# The band gap of a two-dimensional semiconductor in dielectric surroundings

A carrier in an atomically thin channel polarises the dielectrics above and below it. The energy of this polarisation moves both band edges, so the gap of the channel depends on the stack that contains it. We derive the change twice: from the GW self-energy in momentum space, and from the electrostatic work of charging in real space.

## Model, conventions and result

We use SI units, with elementary charge $e>0$ and the abbreviation $e_*^2=e^2/(4\pi\varepsilon_0)$, which equals 1.44 eV nm. The model has five premises.

1. **Geometry.** The semiconductor is a sheet of zero thickness at $z=0$. It lies between two uniform, isotropic insulators with relative permittivities $\varepsilon_1\ge1$ above and $\varepsilon_2\ge1$ below, both independent of wave vector. Their mean is $\kappa=(\varepsilon_1+\varepsilon_2)/2$.
2. **Sheet response.** An in-plane field $\mathbf E_\parallel$ induces a dipole moment per area $\mathbf P=2\varepsilon_0r_0\mathbf E_\parallel$. This defines the screening length $r_0$, which is taken to be the same in every stack.
3. **Coupling.** The surroundings act through their linear polarisation. They bring no fixed charge, interface dipole, strain or chemical bond. The valence bands are full and the conduction bands empty.
4. **Fast screening.** The polarisation follows a moving carrier without delay. The constants $\varepsilon_1$, $\varepsilon_2$ and $r_0$ are the static values of this fast response; slower polarisation is left out of the model.
5. **Point carrier.** An added electron or hole acts as a point charge.

Let $\mathcal E(N)$ be the ground-state energy with $N$ electrons in the sheet, $N$ being the neutral count, and let the electrostatic potential vanish at infinity. The band edges and the quasiparticle gap are

$$E_c=\mathcal E(N+1)-\mathcal E(N),\qquad E_v=\mathcal E(N)-\mathcal E(N-1),\qquad E_g=E_c-E_v. \tag{1}$$

The symbol $\Delta$ means the value in the stack minus the value for the free-standing sheet, which has $\kappa=1$. The result to be derived is

$$\boxed{\;\Delta E_g=-\frac{e_*^2}{r_0}\ln\kappa,\qquad \Delta E_c=-\Delta E_v=\tfrac12\,\Delta E_g\;} \tag{2}$$

The conduction band moves down and the valence band moves up by the same amount. Each moves rigidly, with no change of shape.

## First derivation: the GW self-energy

### Fold the surroundings into the interaction

Take a sheet charge density $\sigma_q e^{i\mathbf q\cdot\boldsymbol\rho}$, where $\boldsymbol\rho$ is the in-plane position, and leave out the sheet's own response for the moment. Laplace's equation makes the potential fall off as $e^{-q|z|}$ on both sides. Gauss's law at the plane then gives $\varepsilon_0(\varepsilon_1+\varepsilon_2)\,q\,\phi_q=\sigma_q$. Two electrons in the plane therefore interact through

$$v_\kappa(q)=\frac{e^2}{2\varepsilon_0\kappa q}=\frac{2\pi e_*^2}{\kappa q}.$$

Now restore the sheet. Its induced charge is $-\nabla\cdot\mathbf P$, with Fourier component $-2\varepsilon_0r_0q^2\phi_q$. Dividing by $-e$ gives the induced electron density, and the potential energy of an electron is $-e\phi_q$. The ratio of the two is the irreducible polarisability,

$$\Pi(q)=-\frac{2\varepsilon_0r_0q^2}{e^2}=-\frac{r_0q^2}{2\pi e_*^2}.$$

The screened interaction obeys the Dyson equation $W=v_\kappa+v_\kappa\Pi W$, which sums the chain of polarisation bubbles. Its solution is

$$W(q)=\frac{v_\kappa}{1-v_\kappa\Pi}=\frac{2\pi e_*^2}{q\,(\kappa+r_0q)}. \tag{3}$$

Subtracting the free-standing case leaves

$$\Delta W(q)=\frac{2\pi e_*^2}{q}\left[\frac1{\kappa+r_0q}-\frac1{1+r_0q}\right]\le0. \tag{4}$$

### Do the frequency integral

The self-energy $\Sigma$ is the energy-dependent potential that an electron feels from its interaction with the other electrons. In the GW approximation it is $\Sigma=iGW$, with $G$ the one-electron Green's function. We hold $G$ at its free-standing form, with poles of unit weight at the band energies $E_{n\mathbf k}$, so that $\Delta\Sigma=iG\,\Delta W$.

This product is a convolution over frequency, so we need the frequency dependence of which Eq. (4) is the static value. Measure $\omega$ in energy units. The unscreened Coulomb interaction is common to both systems and cancels in the difference. What remains of the spectral representation is a sum of poles,

$$\Delta W(q,\omega)=\sum_j\frac{2\Omega_jA_j}{\omega^2-(\Omega_j-i0)^2},\qquad \Delta W(q)=-\sum_j\frac{2A_j}{\Omega_j}. \tag{5}$$

The $\Omega_j(q)>0$ are the energies of the polarisation modes. Modes of the stack enter with positive weights $A_j(q)$, and those of the free sheet with negative weights.

An electron in band $n$ at wave vector $\mathbf k$ scatters virtually into band $m$ at $\mathbf k-\mathbf q$. The amplitude is the overlap $M_m=\langle u_{m,\mathbf k-\mathbf q}|u_{n\mathbf k}\rangle$ of the normalised, cell-periodic parts of the Bloch functions, with $\mathbf q$ running over the whole plane. Writing $x_m=E-E_{m,\mathbf k-\mathbf q}$, we have

$$\Delta\Sigma_{n\mathbf k}(E)=\int\!\frac{d^2q}{(2\pi)^2}\sum_m|M_m|^2\int\!\frac{i\,d\omega}{2\pi}\,\frac{\Delta W(q,\omega)}{x_m+\omega\pm i0}.$$

The upper sign holds for an empty band, with occupation $f_m=0$, and the lower for a full band, with $f_m=1$. For an empty band, close the contour in the upper half-plane, around the poles at $\omega=-\Omega_j$. For a full band, close it in the lower half-plane, around $\omega=+\Omega_j$. The residues give

$$\Delta\Sigma_{n\mathbf k}(E)=\int\!\frac{d^2q}{(2\pi)^2}\sum_{m,j}|M_m|^2A_j\left[\frac{1-f_m}{x_m-\Omega_j}+\frac{f_m}{x_m+\Omega_j}\right]. \tag{6}$$

### Take the static limit

Premise 4 here means $|x_m|\ll\Omega_j$ at $E=E_{n\mathbf k}$ for the transitions that carry the sum. The bracket becomes $(2f_m-1)/\Omega_j$, and by Eq. (5) the sum over modes becomes $(\tfrac12-f_m)\Delta W(q)$.

The self-energy change no longer depends on $E$, so it equals the first-order level shift. Completeness of the Bloch functions gives $\sum_m|M_m|^2=1$, and hence

$$\Delta E_{n\mathbf k}=\int\!\frac{d^2q}{(2\pi)^2}\,\Delta W(q)\left[\tfrac12-O_{n\mathbf k}(\mathbf q)\right],\qquad O_{n\mathbf k}=\sum_mf_m|M_m|^2. \tag{7}$$

The term $\tfrac12$ is the Coulomb-hole term, which lowers every state equally. The term in $O_{n\mathbf k}$, the total overlap with the occupied states, is the screened exchange.

At $q=0$ orthonormality gives $M_m=\delta_{mn}$ and $O_{n\mathbf k}=f_n$. Premise 5 here means that the overlap keeps this value over the wave vectors that carry the integral. Then

$$\Delta E_{n\mathbf k}=\left(\tfrac12-f_n\right)J,\qquad J=\int\!\frac{d^2q}{(2\pi)^2}\,\Delta W(q). \tag{8}$$

### Do the momentum integral

With $d^2q=2\pi q\,dq$, the factors of $2\pi$ and $q$ in Eq. (4) cancel:

$$J=e_*^2\int_0^\infty\!dq\left[\frac1{\kappa+r_0q}-\frac1{1+r_0q}\right]=\frac{e_*^2}{r_0}\left[\ln\frac{\kappa+r_0q}{1+r_0q}\right]_0^\infty=-\frac{e_*^2}{r_0}\ln\kappa. \tag{9}$$

Each term taken separately diverges logarithmically at large $q$. The divergence is independent of $\kappa$, so the difference is finite without a cutoff.

By Eq. (8), empty states shift by $J/2$ and full states by $-J/2$, whatever their wave vector. The gap changes by $J$, which proves Eq. (2).

## Second derivation: the work of charging

This route starts again from the five premises and evaluates the total energies in Eq. (1). It uses neither a self-energy nor a Fourier transform.

### Set up the boundary problem

Place a point charge $Q$ at the origin of the sheet. Its potential $\phi(\rho,z)$ satisfies Laplace's equation in both half-spaces, is continuous at $z=0$ and vanishes at infinity. The two half-spaces share the same boundary values, so by uniqueness $\phi$ is even in $z$.

The plane carries the point charge and the bound charge $-\nabla\cdot\mathbf P=2\varepsilon_0r_0\nabla_\parallel^2\phi$. Gauss's law, written at $z=0^+$, reads

$$-2\varepsilon_0\kappa\,\partial_z\phi=Q\,\delta^2(\boldsymbol\rho)+2\varepsilon_0r_0\nabla_\parallel^2\phi.$$

Laplace's equation lets us replace $\nabla_\parallel^2\phi$ by $-\partial_z^2\phi$. The condition becomes

$$-\partial_z\psi\big|_{z=0^+}=\frac{Q}{2\varepsilon_0}\,\delta^2(\boldsymbol\rho),\qquad \psi=\kappa\phi-r_0\,\partial_z\phi. \tag{10}$$

### Solve it with a line of images

The auxiliary function $\psi$ also satisfies Laplace's equation for $z>0$ and vanishes at infinity. Equation (10) says that a flux $Q/(2\varepsilon_0)$ enters the upper half-space at the origin and none enters elsewhere. A point charge in vacuum meets these conditions, so

$$\psi(\rho,z)=\frac{Q}{4\pi\varepsilon_0\sqrt{\rho^2+z^2}}.$$

The definition of $\psi$ is now a first-order differential equation for $\phi$ along $z$. Its homogeneous solution $e^{\kappa z/r_0}$ grows with height and is excluded. The decaying solution is

$$\phi(\rho,z)=\frac{Q}{4\pi\varepsilon_0r_0}\int_0^\infty\!ds\,\frac{e^{-\kappa s/r_0}}{\sqrt{\rho^2+(z+s)^2}}. \tag{11}$$

To check it, note that $\partial_z$ acts on the square root as $\partial_s$ does. One integration by parts then gives $r_0\partial_z\phi=\kappa\phi-\psi$, as required.

Seen from above, the charge and all the polarisation it induces act as a line of image charge on the negative $z$ axis. The line has decay length $r_0/\kappa$ and total charge $Q/\kappa$. Its density at the sheet is $Q/r_0$, independent of the surroundings.

### Find the change of potential at the charge

Set $z=0$ and subtract the free-standing case. For $Q=\pm e$, define $\Delta w(\rho)=Q\,\Delta\phi(\rho,0)$, so that

$$\Delta w(\rho)=\frac{e_*^2}{r_0}\int_0^\infty\!ds\,\frac{e^{-\kappa s/r_0}-e^{-s/r_0}}{\sqrt{\rho^2+s^2}}. \tag{12}$$

The numerator vanishes linearly at $s=0$, so the limit $\rho\to0$ is finite. Put $t=s/r_0$ and use

$$\frac{e^{-\kappa t}-e^{-t}}{t}=-\int_1^\kappa e^{-ut}\,du.$$

The integrand has one sign, so we may integrate over $t$ first:

$$\Delta w(0)=-\frac{e_*^2}{r_0}\int_1^\kappa\frac{du}{u}=-\frac{e_*^2}{r_0}\ln\kappa. \tag{13}$$

### Charge the carrier

Build up the charge as $\lambda Q$, with $\lambda$ rising from 0 to 1. The media are linear, so each increment $Q\,d\lambda$ meets an extra potential $\lambda\,\Delta\phi(0,0)$. The extra work is

$$\Delta U=\int_0^1\lambda\,\Delta w(0)\,d\lambda=-\frac{e_*^2}{2r_0}\ln\kappa. \tag{14}$$

This work is quadratic in $Q$, so it is the same for an electron and a hole.

By premise 4 the polarisation is centred on the instantaneous position of the carrier, so $\Delta U$ is a potential energy in the carrier's Hamiltonian. The stack is laterally uniform, which makes this potential a constant. A constant shifts all levels equally and leaves the wave functions unchanged: the bands move rigidly.

Measured from $\mathcal E(N)$, both $\mathcal E(N+1)$ and $\mathcal E(N-1)$ therefore change by $\Delta U$. They enter Eq. (1) with opposite signs, giving $\Delta E_c=\Delta U$ and $\Delta E_v=-\Delta U$. The gap changes by $2\Delta U$, which is Eq. (2) again.

## A model of MoSe₂ on hBN

Bulk 2H-MoSe₂ has lattice constants $a$ = 3.289 Å and $c$ = 12.927 Å (compiled values at 300 K, listed in arXiv:1605.07067). With two layers in the 2H cell, we assign one layer the thickness $d=c/2$, or 0.646 nm.

Give the layer an assumed in-plane permittivity $\varepsilon_\parallel$ = 15. Its dipole moment per area is $\varepsilon_0(\varepsilon_\parallel-1)d\,\mathbf E_\parallel$, so premise 2 gives $r_0=(\varepsilon_\parallel-1)d/2$, or 4.52 nm. The energy scale $e_*^2/r_0$ is then 318 meV, and each doubling of $\kappa$ narrows the gap by 221 meV.

Represent the hBN by an isotropic substrate with an assumed permittivity $\varepsilon_2$ = 4. Above the sheet we place vacuum, or one of two caps with assumed permittivities 2 and 4. The shifts below rest on these assumed values and belong to the model.

| Upper medium | $\varepsilon_1$ | $\kappa$ | $\Delta E_c$ (meV) | $\Delta E_v$ (meV) | $\Delta E_g$ (meV) |
|---|---|---|---|---|---|
| Vacuum | 1 | 2.5 | -145.8 | 145.8 | -291.6 |
| Low-permittivity cap | 2 | 3.0 | -174.8 | 174.8 | -349.6 |
| Cap equal to substrate | 4 | 4.0 | -220.6 | 220.6 | -441.2 |

Between two stacks with mean permittivities $\kappa_a$ and $\kappa_b$, the free-standing reference cancels:

$$E_g(\kappa_b)-E_g(\kappa_a)=-\frac{e_*^2}{r_0}\ln\frac{\kappa_b}{\kappa_a}.$$

Adding a cap equal to the substrate narrows the gap by a further 150 meV, less than the substrate did. Suppose this cap covers part of the channel, and both regions are wide enough to count as uniform stacks. The conduction edge then lies 74.8 meV lower under the cap than in the uncovered region, and the valence edge lies higher by the same amount.

## What each route assumes

Both routes use premises 1 to 3 in the same form, so their agreement checks the reasoning within that model. They differ in how they express fast screening and the point carrier.

### The self-energy route

This route assumes the GW form of the self-energy, a fixed Green's function and first-order level shifts. Fast screening is the condition $|x_m|\ll\Omega_j$ that takes Eq. (6) to Eq. (7). The point carrier is the condition $O_{n\mathbf k}=f_n$ that takes Eq. (7) to Eq. (8) and makes the shifts equal and rigid.

Equation (9) shows over which wave vectors this last condition is needed. The fraction of $J$ that comes from $q>q_0$ is

$$F(q_0)=\frac{1}{\ln\kappa}\,\ln\frac{\kappa+r_0q_0}{1+r_0q_0}\qquad(\kappa>1).$$

Half of the shift comes from below $q_0=\sqrt\kappa/r_0$, which is 0.349 nm⁻¹ for the uncapped model. The corner of the hexagonal Brillouin zone lies at $4\pi/(3a)$, or 12.7 nm⁻¹. Wave vectors beyond that radius supply 2.8 percent.

If the overlap condition is dropped, Eq. (7) still gives a bound. Since $0\le O_{n\mathbf k}\le1$ and $\Delta W\le0$, no level moves by more than $|J|/2$. Within the static first-order treatment, Eq. (2) is therefore the largest possible gap reduction.

To see the effect of the overlaps, take a two-band Hamiltonian proportional to $\sigma_z+\ell(k_x\sigma_x+k_y\sigma_y)$, with Pauli matrices $\sigma_i$, a positive prefactor and a length $\ell$. Its valence eigenvector at wave number $q$ has weights $(1-\gamma)/2$ and $(1+\gamma)/2$ on the conduction and valence states at $\mathbf k=0$, where $\gamma=(1+q^2\ell^2)^{-1/2}$. These weights are the two overlaps in Eq. (7), so at $\mathbf k=0$

$$\Delta E_c=-\Delta E_v=\frac12\int\!\frac{d^2q}{(2\pi)^2}\,\frac{\Delta W(q)}{\sqrt{1+q^2\ell^2}}.$$

The sharing stays equal in this model, but the size drops. For an assumed $\ell$ = 0.4 nm, the uncapped gap change is −261 meV, or 90 percent of the value from Eq. (2).

Keeping the overlaps in Eq. (7) weakens the gap reduction at every $\kappa>1$, as the figure shows by comparing the two-band result with Eq. (2) at fixed $r_0$ = 4.52 nm and $\ell$ = 0.4 nm. Both curves fall most steeply near the free-standing limit $\kappa=1$, so the substrate narrows the gap more than an equal cap does afterwards. The two-band curve stays above the point-carrier logarithm, as the bound requires, and the two separate further as $\kappa$ grows.

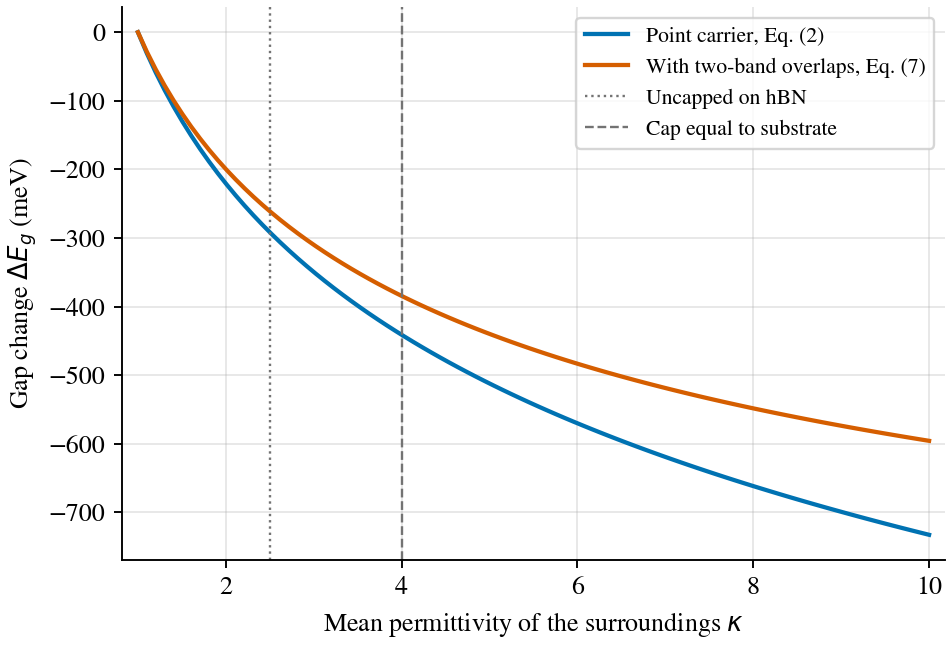

### The charging route

This route needs no Bloch functions and no expansion in diagrams. It assumes that the surroundings change the energy of an added carrier by the classical work of charging. Fast screening is the statement that the polarisation tracks the carrier's position. Equal sharing follows from linear response to charges $\pm e$, and rigidity from lateral uniformity.

The point carrier enters when Eq. (12) is evaluated at $\rho=0$. To bound the effect of a finite size, use

$$0\le e^{-s/r_0}-e^{-\kappa s/r_0}\le\frac{(\kappa-1)s}{r_0},\qquad \int_0^\infty\left(1-\frac{s}{\sqrt{\rho^2+s^2}}\right)ds=\rho.$$

Inserting these in Eq. (12) gives

$$0\le\Delta w(\rho)-\Delta w(0)\le\frac{e_*^2(\kappa-1)\,\rho}{r_0^2}.$$

Now let the carrier be a rigid in-plane cloud of charge of one sign and diameter $D$. Its charging work is half the average of $\Delta w$ over pairs of points in the cloud, and no pair is farther apart than $D$. The edge shift is then smaller in magnitude than Eq. (14) by a fraction of at most

$$\frac{(\kappa-1)\,D}{r_0\ln\kappa}.$$

For the uncapped model, with $D$ assumed equal to the lattice constant $a$, this bound is 12 percent. Electron and hole clouds of different sizes can shift the two edges unequally, but each shift obeys the bound for its own diameter. The charging route thus yields Eq. (2) when both carriers satisfy $D\ll r_0\ln\kappa/(\kappa-1)$.